Crystal consumed per thickness of oxide abraded: GaN oxidised to Ga₂O₃

Result

A crystal is polished by oxidising its surface and abrading the oxide. Let x be the total thickness of oxide abraded, h₀ and h the thicknesses of the oxide film at the start and at the end, and z the distance by which the interface between crystal and oxide descends. If all the host cation passes into the oxide and stays there until it is abraded, then

z = α(x + h − h₀),  α = V_c/V_ox = (M_c/ρ_c)/(M_ox/ρ_ox).  (1)

Here M is the molar mass, ρ the density and V = M/ρ the molar volume of the crystal (c) or the oxide (ox). Both M and V are taken per mole of host cation. The outer surface descends by

w = αx − (1 − α)(h − h₀).  (2)

When the film ends as thick as it began, z = w = αx: abrading a thickness x of oxide lowers the crystal by αx.

The premises are flat, laterally uniform layers of fixed area, a sharp interface and constant densities. The pad removes oxide and no unoxidised crystal, and no debris is redeposited. Heights are measured from the back face of the wafer.

Problem

A GaN wafer of diameter D = 100 mm is polished on one face, which is initially bare (h₀ = 0). The slurry oxidises GaN to Ga₂O₃. It supplies the oxygen, and the nitrogen leaves the wafer. The atomic masses are 69.723 amu for Ga, 14.007 amu for N and 15.999 amu for O.

Treat the wafer as a model system with assumed densities ρ_c = 6.1 g/cm³ and ρ_ox = 5.5 g/cm³. Oxidation adds oxide thickness at the assumed rate

g(h) = g₀/(1 + h/L),

with assumed parameters g₀ = 0.1 nm/s and L = 2 nm. While oxide is present, the pad removes it at the rate given by Preston's law, r = Kpv, with an assumed coefficient K = 10⁻¹⁵ Pa⁻¹. The pressure is p = 30 kPa and the sliding speed is v = 1 m/s. All numerical results belong to this model.

(a) Find α.

(b) Find the steady film thickness and the steady rate at which the crystal is consumed.

(c) Find the oxide thickness that must be abraded, and the time needed, to consume z₁ = 5 nm and z₂ = 100 nm of crystal.

(d) Find the mass lost by the wafer on reaching z₂.

(e) In a second run, with another slurry and the same densities, part of the gallium dissolves without entering the oxide. At constant film thickness, made-up readings show x = 100 nm of oxide abraded and z = 95 nm of crystal consumed. Find the fraction of the gallium that enters the oxide.

Solution

Derivation of (1) and (2). Let S be the area of the face. A crystal layer of thickness z contains Sz/V_c moles of cation. The cation content of the film has changed by S(h − h₀)/V_ox, and the debris has carried off Sx/V_ox. Conservation of the cation requires

Sz/V_c = S(h − h₀)/V_ox + Sx/V_ox.  (3)

Multiplying by V_c/S gives (1). The outer surface lies a distance h above the interface, so its descent is w = z − (h − h₀). Inserting (1) gives (2).

(a) Volume ratio. One GaN unit holds one gallium atom and one Ga₂O₃ unit holds two. With m the atomic masses and N_A the Avogadro constant, the molar masses per mole of gallium are

M_c = N_A(m_Ga + m_N) = 83.73 g/mol,

M_ox = N_A(2m_Ga + 3m_O)/2 = 93.72 g/mol.

The molar volumes follow:

V_c = (83.73 g/mol)/(6.1 g/cm³) = 13.73 cm³/mol,

V_ox = (93.72 g/mol)/(5.5 g/cm³) = 17.04 cm³/mol.

Their ratio is α = 0.806. Since α < 1, the oxide is thicker than the crystal from which it formed: 1 nm of crystal yields 1.24 nm of oxide.

(b) Steady polishing. The abrasion rate is

r = (10⁻¹⁵ Pa⁻¹)(30 kPa)(1 m/s) = 0.0300 nm/s.

The film gains thickness by oxidation and loses it by abrasion, so dh/dt = g(h) − r, while dx/dt = r. Differentiating (1) gives

dz/dt = α(r + dh/dt) = αg(h).  (4)

The film is steady when g(h) = r, which gives the thickness

h_s = L(g₀/r − 1) = 4.67 nm.  (5)

By (4) the crystal is then consumed at the rate

dz/dt = αr = 0.0242 nm/s.

This rate contains neither g₀ nor L. A steady film of positive thickness requires g₀ > r, that is, p < g₀/(Kv) = 100 kPa. The given pressure meets this condition.

(c) Polishing from a bare surface. By (4), z increases steadily with time and can serve as the independent variable. Dividing dh/dt by dz/dt and using (5),

dh/dz = (1 − r/g)/α = [1 − (r/g₀)(1 + h/L)]/α = (h_s − h)/λ,

where

λ = αLg₀/r = 5.37 nm.

The solution with h = 0 at z = 0 is

h = h_s[1 − exp(−z/λ)].  (6)

The film thickness is positive for every z > 0, so the pad acts on oxide throughout and x = rt. Equation (1) with h₀ = 0 then gives

x = z/α − h,  t = x/r.  (7)

For the first target, (6) gives h = 2.83 nm, and

x = (5 nm)/0.806 − 2.83 nm = 3.38 nm,

t = (3.38 nm)/(0.0300 nm/s) = 113 s.

For the second target, (6) gives h = 4.67 nm, and

x = (100 nm)/0.8055 − 4.67 nm = 119.5 nm,

t = (119.5 nm)/(0.0300 nm/s) = 3983 s.

By (2) the outer surface has descended by 2.17 nm and 95.3 nm, respectively.

The product αx equals 2.72 nm for the first target and 96.2 nm for the second. It falls short of z by αh, the crystal whose gallium is still in the film. The relative shortfall αh/z is 45.6 % and 3.76 %, respectively. Since h < h_s, the shortfall is less than αh_s/z, and z/x tends to α as polishing continues. If oxidation is stopped and the remaining film is abraded, then h = h₀ = 0 and z = αx holds for the whole run, whatever its length.

The gap between the oxide formed, z/α, and the oxide abraded, x, is the film thickness h, which grows on the scale λ = 5.37 nm and levels off at h_s = 4.67 nm. The three thicknesses are plotted from (6) and (7) against the crystal consumed, for an initially bare face at p = 30 kPa. At first most of the new oxide stays in the film; once the film is steady, x runs parallel to z/α, and each further nanometre of oxide abraded consumes 0.806 nm of crystal.

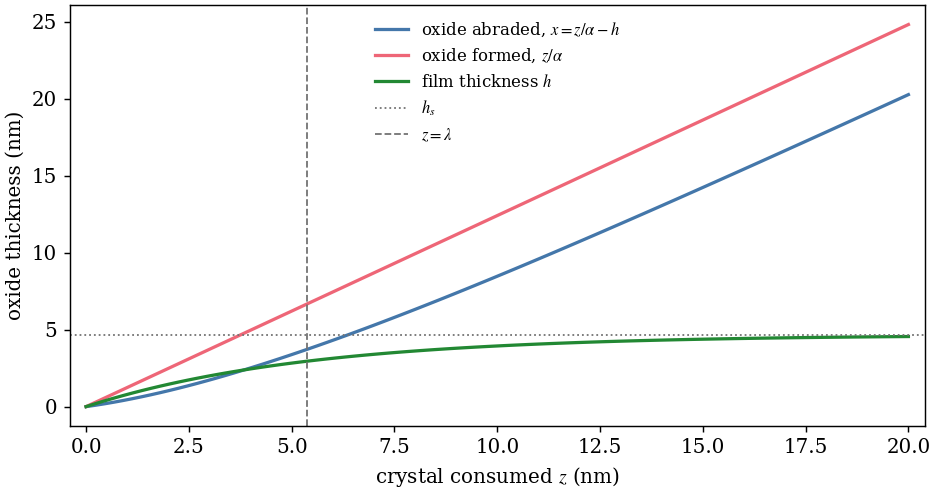

(d) Mass loss. The wafer has lost a crystal layer of thickness z and gained a film of thickness h. With S = πD²/4 = 78.5 cm², the loss at z₂ is

Δm = S(ρ_c z − ρ_ox h) = 4.59 mg.  (8)

Counting the elements separately gives the same result. The debris removes gallium of mass N_A m_Ga Sx/V_ox = 3.84 mg. The nitrogen released has mass N_A m_N Sz/V_c = 0.80 mg. The film retains oxygen of mass (3/2)N_A m_O Sh/V_ox = 0.05 mg. The oxygen in the debris came from the slurry and does not enter the wafer's balance. Gallium plus nitrogen minus oxygen is 4.59 mg, in agreement with (8).

(e) Partial retention of the cation. If a fraction f of the consumed gallium enters the oxide, the left side of (3) is multiplied by f, and

z = (α/f)(x + h − h₀).  (9)

At constant film thickness the readings give

f = αx/z = 0.806 × (100 nm)/(95 nm) = 0.848.

The remaining 15.2 % of the gallium dissolves directly. Because f ≤ 1, equation (9) shows that αx is the least thickness of crystal consumed when a thickness x of oxide is abraded at constant film thickness.